GAS CONTENT OF A HYDROGEN PLATELET AT THE FRACTURE THRESHOLD

The system and the claim

A hydrogen platelet is modelled as a flat circular crack of radius a inside a linear elastic solid with Young's modulus E and Poisson ratio ν. It holds N molecules of H₂ at temperature T and pressure p. The solid extends far beyond the crack in every direction and carries no outside load.

Three conventions fix the factors of 2:

- γ is the energy per unit area of one crack face. Opening a unit area of crack makes two faces and costs 2γ.
- Platelet area means πa², the area of one face.
- k is Boltzmann's constant, and N counts molecules, each with two hydrogen atoms.

The claim has two parts. The platelet is at the threshold of growth when

p = √[πγE / (2a(1 − ν²))],

and, if the gas is ideal, it then holds

n = N/(πa²) = 8γ/(3kT)

molecules per unit platelet area.

Predict: the threshold pressure contains a, E and ν. What must the crack volume do for all three to drop out of n? Keep your answer until the end of Route 1.

ROUTE 1. The crack edge and the crack volume

Step 1: the opening. For an isotropic solid, Sneddon's solution gives the distance between the faces of a circular crack under uniform internal pressure:

w(r) = [8(1 − ν²)p/(πE)] √(a² − r²).

Step 2: the stress intensity. At a small distance s behind the edge, r = a − s and a² − r² = 2as − s², which tends to 2as. The opening there becomes

w → [8(1 − ν²)p/(πE)] √(2as).

The plane-strain field of a crack edge with stress intensity factor K has the opening

w = [8(1 − ν²)K/E] √(s/(2π)).

Predict: equate the two. Which power of a will K carry?

The factors 8(1 − ν²)/E and √s cancel, leaving

K = (p/π) √(2a) √(2π) = 2p√(a/π).

Step 3: the energy balance. Irwin's relation for plane strain gives the energy released per unit of new crack area:

G = K²(1 − ν²)/E = 4(1 − ν²)p²a/(πE).

The threshold is G = 2γ. Solving for the pressure,

p² = πγE/[2a(1 − ν²)],

which is the first part of the claim.

Step 4: the volume. Integrate the opening over the crack:

V = ∫₀ᵃ 2πr w(r) dr = [16(1 − ν²)p/E] ∫₀ᵃ r√(a² − r²) dr.

The last integral is a³/3, so

V = 16(1 − ν²)pa³/(3E).

Predict: the ideal gas law needs the product pV. How does it depend on p, and what happens when the threshold value of p² goes in?

Step 5: the count. The product is

pV = [16(1 − ν²)a³/(3E)] p²
= [16(1 − ν²)a³/(3E)] × πγE/[2a(1 − ν²)]
= (8/3)πγa².

With pV = NkT,

N = 8πγa²/(3kT), and n = N/(πa²) = 8γ/(3kT).

This answers the opening question. The volume is proportional to (1 − ν²)pa³/E, so pV contains p² multiplied by the inverse of the elastic factor in the threshold. A stiffer solid needs a higher pressure but opens less, and the two effects cancel in pV.

ROUTE 2. The minimum of a free energy

This route uses no stress field, no opening profile and no stress intensity factor. It treats the crack volume V and the radius a as two free variables at fixed N and T.

Step 1: the elastic energy. In a linear solid the stored energy is quadratic in the imposed volume V. The crack radius is the one length in the problem, so dimensions require

U = BV²/a³,

where B has the unit of pressure and depends on the elastic constants alone.

Predict: B is unknown here. Will it have to be calculated before N can be found?

Step 2: the total. Add the energy of two faces and the volume-dependent part of the ideal gas free energy:

Φ(V, a) = BV²/a³ + 2πγa² − NkT ln V + terms independent of V and a.

The logarithm is taken of V divided by a fixed reference volume, which does not affect any derivative.

Step 3: balance in V. At fixed a,

∂Φ/∂V = 2BV/a³ − NkT/V = 0.

Multiplying by V gives 2U = NkT. The elastic energy is half of NkT, whatever the stiffness.

Step 4: balance in a. At fixed V,

∂Φ/∂a = −3BV²/a⁴ + 4πγa = 0.

Multiplying by a gives 3U = 4πγa².

Predict: you now have two expressions for U. What is left after you eliminate it?

Step 5: the count. Put U = NkT/2 into the second balance:

(3/2)NkT = 4πγa², so N/(πa²) = 8γ/(3kT).

The constant B has dropped out without being calculated.

Step 6: which way the crack moves. Step 3 gives V² = NkTa³/(2B). Inserting this in Φ leaves a function of the radius:

Φ(a) = 2πγa² − (3/2)NkT ln a + constant,

dΦ/da = 4πγa − 3NkT/(2a).

Predict: suppose n is larger than 8γ/(3kT). What sign does the slope have?

It is negative, so growth lowers the free energy. The second derivative, 4πγ + 3NkT/(2a²), is positive, so the balance is a minimum. A platelet with surplus gas therefore grows until its area reaches 3NkT/(8γ), and further growth at the same T requires more gas.

A WORKED CASE AT 250 °C

Take a model of hydrogen-implanted gallium arsenide at T = 523 K, with assumed values γ = 1 J/m², E = 100 GPa, ν = 0.25 and a = 1000 nm. The numbers below belong to this model.

Threshold pressure: 409 MPa
Ideal-gas content: 3.69 × 10¹⁶ H₂ molecules per cm² of platelet
The same in atoms: 7.38 × 10¹⁶ H atoms per cm² of platelet

Predict: if a is doubled, which of these entries change?

The pressure falls by the factor √2. Both contents stay as they are.

Now test the ideal-gas premise. Both routes give pV = (8/3)πγa² as a mechanical result: Route 1 before the gas law enters, and Route 2 because p = ∂U/∂V makes pV = 2U. Let each molecule exclude a volume b, so that p(V − Nb) = NkT. Then N = pV/(kT + pb), and

n = 8γ/[3(kT + pb)].

The radius and the modulus return through p. For an assumed b = 0.03 nm³, the ratio pb/(kT) is 1.70 at the threshold, and the content becomes 1.37 × 10¹⁶ molecules per cm². The ideal-gas count is larger by the factor 1 + pb/(kT) = 2.70.

Setting pb = xkT in the threshold pressure gives the radius at which the ideal count is too large by the fraction x:

a = πγEb²/[2(1 − ν²)x²(kT)²].

For x = 0.1 this is 0.289 mm in the model. The fraction is smaller for larger radii, because p falls as a grows. At the radius of the worked case, the ideal-gas entry is thus the value of the ideal model, and the excluded-volume entry shows how strongly it depends on that premise.

How large must a platelet be before the ideal count is a good approximation? The plot shows both contents at the threshold pressure against the radius a, with T = 523 K, γ = 1 J/m², E = 100 GPa, ν = 0.25 and b = 0.03 nm³ held fixed. The ideal content is the same at every radius, while the excluded-volume content lies well below it at a = 1000 nm and climbs towards it as a grows, with the ideal count still too large by the fraction x = 0.1 at a = 0.289 mm.

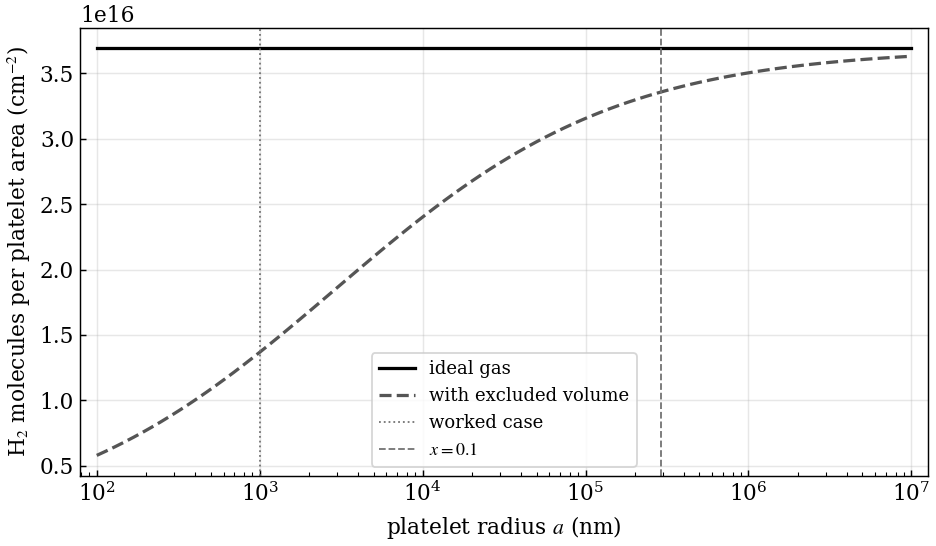

WHAT EACH ROUTE ASSUMES

Both routes assume:

- a flat circular crack with small opening, far from any surface or other crack;
- a linear elastic solid with no outside load;
- uniform gas pressure and temperature;
- a constant γ, with the released energy spent on new faces and none on plastic flow;
- an ideal gas of H₂ for the final step from pV to N.

Route 1 also assumes:

- an isotropic solid, since the opening profile and Irwin's relation are used in their isotropic forms;
- a local balance, G = 2γ, at each point of the edge.

In return it gives the threshold pressure in terms of E and ν.

Route 2 also assumes:

- a fixed number of molecules while V and a are varied;
- growth that keeps the crack circular;
- equilibrium with respect to both variables.

It needs the scaling U = BV²/a³ but neither isotropy nor the value of B. Its balance in a covers the whole edge at once, so in an anisotropic solid it sets the average of G around the edge equal to 2γ. In an isotropic solid symmetry makes G the same all round, and the two threshold conditions coincide.